A screw dislocation lying along a nanowire is drawn to the free surface, where its strain energy is lower. Yet it can be stable on the axis, provided that the wire is free to twist. The energies below come from isotropic continuum elasticity for a straight dislocation in a circular GaN wire of radius $R = 25$ nm, with rough values for the elastic constant and the core cutoff.

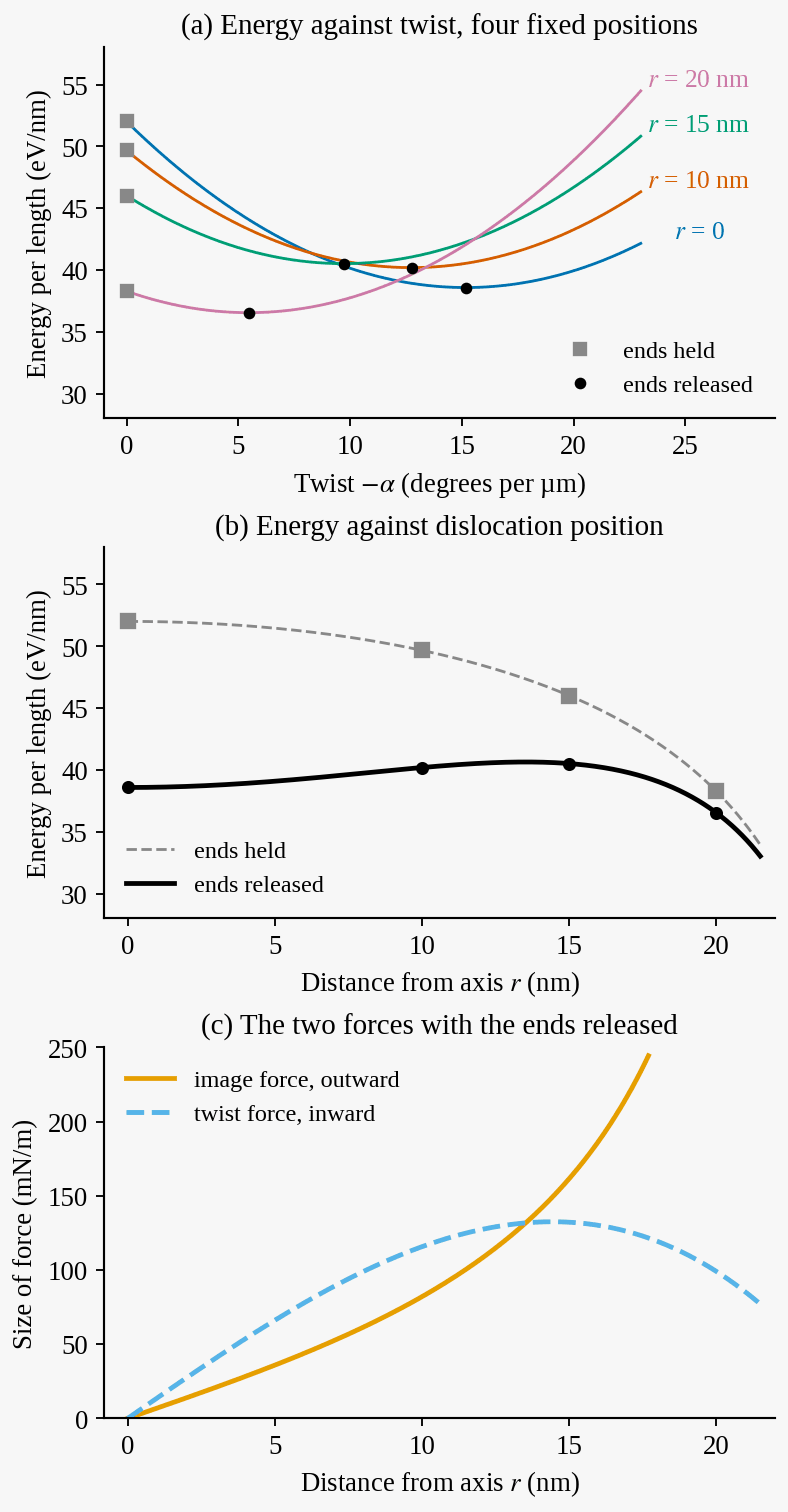

The parabolas in (a) share one curvature, the torsional stiffness of the wire. They differ in their initial slope, set by the torque that the dislocation exerts. Only circles about the axis that enclose the dislocation contribute to this torque, so it scales as $R^2 - r^2$, and the energy recovered by twisting scales as its square.

That recovered energy is the vertical gap between the curves in (b). From the axis to $r = 10$ nm, the dashed curve falls by about 2 eV/nm, but the gap shrinks by about 4 eV/nm. The solid curve must therefore rise: moving off the axis costs more twist relaxation than the surface repays. The balance tips at the crossing in (c), directly below the summit of the solid curve. Follow that curve further outward and it drops below its value at $r = 0$, so the axial position is metastable.